**Steady hydroxyl coverage and removal rate in a two-step etching cycle**

**System and notation**

Si(100) surface in aqueous KOH. A dihydride site is a surface Si atom with two bonds to H and two back bonds to the crystal. Two states per site:

- H: the surface atom carries hydrogen alone, SiH₂.
- OH: one hydrogen has been replaced by hydroxyl, SiH(OH).

Cycle:

H → OH (rate constant k₁), then OH → atom removed, new H site exposed (rate constant k₂).

Symbols:

- N = number of sites; N_H and N_OH = mean numbers in the two states.
- θ = N_OH/N = hydroxyl coverage, a fraction of sites.
- f = atoms removed per site per unit time in the steady state.
- K = k₁ + k₂.

**Premises**

P1. Every site is in state H or state OH.

P2. A site in state H is hydroxylated with probability k₁ dt in a short time dt. A hydroxylated atom is removed with probability k₂ dt. No other event changes the state; in particular, neither step runs backwards.

P3. k₁ and k₂ are positive, constant in time and equal for all sites, whatever their neighbours and history. Temperature and solution composition are held fixed, and their effect is contained in k₁ and k₂.

P4. Each removal exposes one new H-terminated atom, which takes over the site. Hence N is constant.

P5. N equals the number of atoms in one (100) plane of the same area. This premise is needed for the etch speed, not for θ or f.

**Step 1. Balance of sites**

Hydroxylation adds k₁N_H sites per unit time to the OH state. Removal takes away k₂N_OH. By P2:

dN_OH/dt = k₁N_H − k₂N_OH

By P4 each removal returns a site to state H:

dN_H/dt = −k₁N_H + k₂N_OH

The sum of the two right-hand sides is zero, which confirms N_H + N_OH = N = constant. Divide the first equation by N and put N_H/N = 1 − θ:

dθ/dt = k₁(1 − θ) − k₂θ = k₁ − Kθ

**Step 2. Steady coverage**

Steady state means dθ/dt = 0, so Kθ = k₁. Since K > 0, there is one solution:

**θₛ = k₁/(k₁ + k₂)**

The H-terminated fraction is 1 − θₛ = k₂/(k₁ + k₂). A fast second step therefore leaves few hydroxyls on the surface: θₛ falls as k₂ rises at fixed k₁.

**Step 3. The steady state is reached from any start**

Let δ = θ − θₛ. Because k₁ = Kθₛ, the balance becomes

dδ/dt = Kθₛ − Kθ = −Kδ

With θ = θ₀ at t = 0:

θ(t) = θₛ + (θ₀ − θₛ) exp(−Kt)

The deviation decays with time constant 1/K for every θ₀ between 0 and 1. 

**Step 4. Removal frequency**

Atoms leave from OH sites alone, at k₂N_OH per unit time. Per site, this is k₂θ. In the steady state:

**f = k₂θₛ = k₁k₂/(k₁ + k₂)**

Check by the other step: hydroxylation proceeds at k₁(1 − θₛ) = k₁k₂/(k₁ + k₂) per site. The two steps run at the same frequency, as a steady cycle requires.

Since 0 < θₛ < 1, the forms f = k₂θₛ and f = k₁(1 − θₛ) show that f is smaller than k₂ and smaller than k₁. Limits:

- k₂/k₁ → ∞: θₛ → 0 and f → k₁. Hydroxylation sets the rate.
- k₁/k₂ → ∞: θₛ → 1 and f → k₂. Removal sets the rate.

**Step 5. Same result from waiting times**

Follow one site. By P2 the probability of still waiting in a state with exit constant k obeys dS/dt = −kS, S(0) = 1. So S = exp(−kt), the density of exit times is k exp(−kt), and the mean wait is

∫₀^∞ t k exp(−kt) dt = 1/k

One cycle consists of a wait in H followed by a wait in OH. Its mean duration is

τ = 1/k₁ + 1/k₂ = (k₁ + k₂)/(k₁k₂)

Let Tₙ be the time at which the n-th cycle ends, starting from a fresh H site. Successive cycles are independent and equally distributed, so Tₙ/n → τ by the law of large numbers. If n cycles are complete at time t, then Tₙ ≤ t < Tₙ₊₁. Dividing by n gives t/n → τ, hence n/t → 1/τ = f.

The time spent in OH, divided by n, tends to 1/k₂ by the same argument. The fraction of time spent in OH is therefore

(1/k₂)/τ = k₁/(k₁ + k₂) = θₛ

The time average over one site equals the steady coverage of the surface.

**Step 6. Atoms removed since the start**

Let m(t) be the mean number of atoms removed per site up to time t. Integrate k₂θ(t) from Step 3, using k₂/K = 1 − θₛ:

m(t) = ft + (1 − θₛ)(θ₀ − θₛ)[1 − exp(−Kt)]

For a surface that starts fully H-terminated, θ₀ = 0:

m(t) = ft − θₛ(1 − θₛ)[1 − exp(−Kt)]

The second term is the start-up deficit: the first hydroxyls must form before atoms can leave. Its long-time value obeys

θₛ(1 − θₛ) = 1/4 − (θₛ − 1/2)² ≤ 1/4

So the deficit never exceeds a quarter of an atom per site.

**Step 7. Which step controls the rate**

Write ln f = −ln(1/k₁ + 1/k₂) and differentiate:

∂ln f/∂ln k₁ = (1/k₁)/(1/k₁ + 1/k₂) = 1 − θₛ

∂ln f/∂ln k₂ = (1/k₂)/(1/k₁ + 1/k₂) = θₛ

The two weights add to 1. Each equals the fraction of the cycle spent waiting for the step concerned.

Temperature dependence at fixed composition: compare steady states at neighbouring temperatures. Let β = 1/(k_BT), and define the activation energies E₁ = −d ln k₁/dβ, E₂ = −d ln k₂/dβ and E_f = −d ln f/dβ. The chain rule gives

E_f = (1 − θₛ)E₁ + θₛE₂

The activation energy of the cycle is the average of the two step energies with the same weights.

**Step 8. Etch speed**

Let A be the area per site and d the spacing of adjacent (100) planes. By P5 one atom of a plane occupies the volume Ad. In unit time each site loses f atoms on average, hence the volume fAd. Dividing by A gives the mean speed at which the surface recedes along its normal:

v = fd

**Numerical illustration: Si(100) in hot KOH**

Conditions: 30 wt% KOH at 80 °C. The model is given these assumed parameters for the conditions:

- k₁ = 150 s⁻¹ (assumed)
- k₂ = 900 s⁻¹ (assumed)
- d = 0.14 nm (assumed)

The results below are those of the model.

Coverage: θₛ = k₁/(k₁ + k₂) = 0.143. The H-terminated fraction is 0.857.

Removal frequency: f = k₁k₂/(k₁ + k₂) = 129 s⁻¹ per site.

Cycle: the mean wait is 6.67 ms in state H and 1.11 ms in state OH, together 7.78 ms. Most of the cycle is spent waiting for hydroxylation.

Approach to the steady state: 1/K = 0.952 ms.

Control: doubling k₁ alone multiplies f by 1.75; doubling k₂ alone multiplies it by 1.08. Hydroxylation has the stronger control.

The removal frequency f first rises with k₂ and then levels off towards k₁, with the two regimes meeting around k₂ = k₁, where f is half of either rate constant. The plot shows f against k₂ at fixed k₁ = 150 s⁻¹, together with the smaller of the two rate constants, which f approaches at both ends. The vertical line marks the assumed k₂ = 900 s⁻¹, on the side where hydroxylation is the slower step.

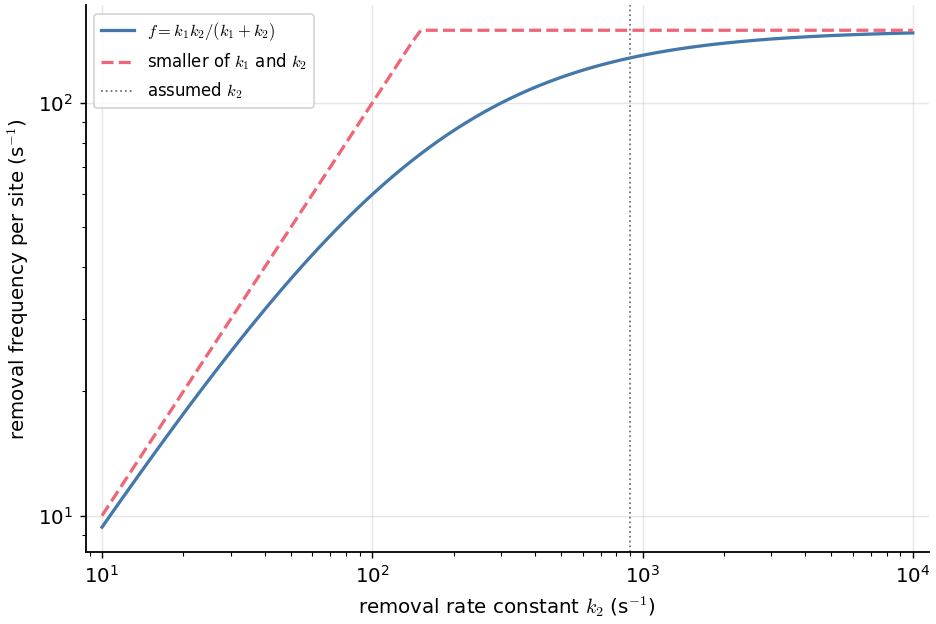

Etch speed: v = fd = 18 nm/s.

Depth after 60 s from a fully H-terminated start: d·m(t) = 1080 nm. The start-up deficit contained in this depth is 0.0171 nm.